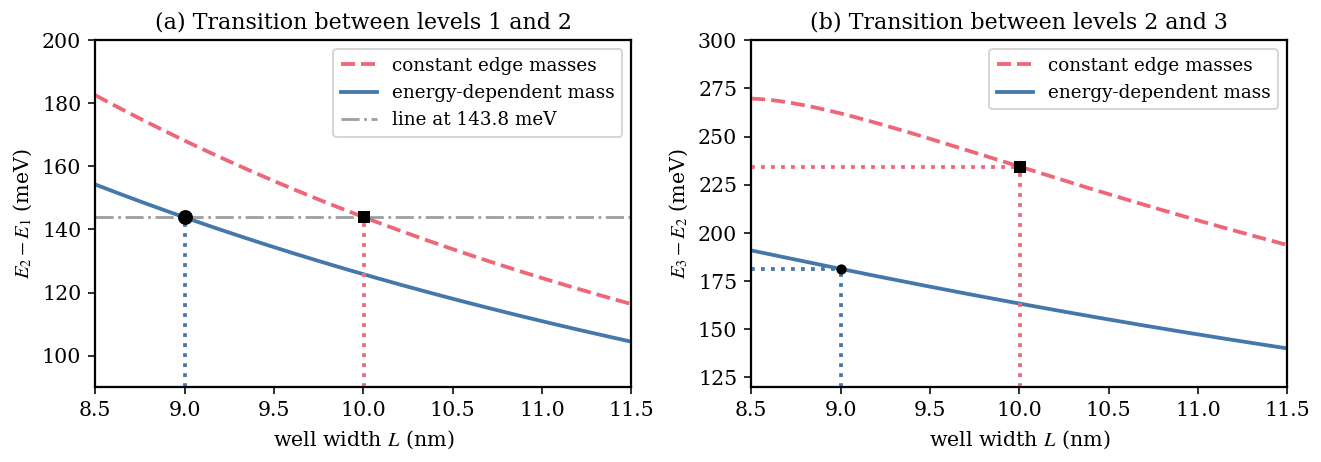

The grey line in (a) cuts both curves. So if an InGaAs well between InAlAs barriers absorbs at 143.8 meV, I have two explanations: a 9 nm well whose electrons get heavier as their energy rises, or a well about 1 nm wider whose electrons keep one fixed mass in each material. This one absorption can't decide.

In (b) the same two wells come apart. The square sits far above the round dot, although it belongs to the *wider* well. Could the growing mass alone do that?

Quick sum, pretending the walls are infinitely high. Then $E_n \propto n^2/m_n$, where $m_n$ is the electron's mass in level $n$.

- **Fixed mass:** the levels go as 1 : 4 : 9, so the gaps go as 3 : 5. The upper gap should be $143.8 \times 5/3 \approx 240$ meV. The square is just below that.
- **Growing mass:** the model's well masses for levels 1, 2 and 3 are 0.0464, 0.0547 and 0.0653 free-electron masses. The levels then go as $1/0.0464 : 4/0.0547 : 9/0.0653 = 21.6 : 73.1 : 137.8$. The gaps are 51.5 and 64.7, ratio 1.26, so the upper one should be near 181 meV. Now follow the blue dotted line to the axis.

That works better than such a crude sum deserves, since real walls let the wave leak out. But the cause looks right: the heavier mass pulls level 3 down most, and squeezes the upper gap.

**Plan:** measure the jump from 2 to 3. At room temperature under 1% of the electrons are in level 2, so I must put them there first.

1. Send in a pulse at 144 meV, its electric field pointing across the layers.
2. Straight after it, scan a weak probe from 160 to 260 meV, same polarisation.
3. Look for absorption that appears only with the pulse on.

Effects missing from the model shift the first transition by several meV. The two dotted lines in (b) meet the energy axis much further apart than that, so even a broad peak should pick the winner.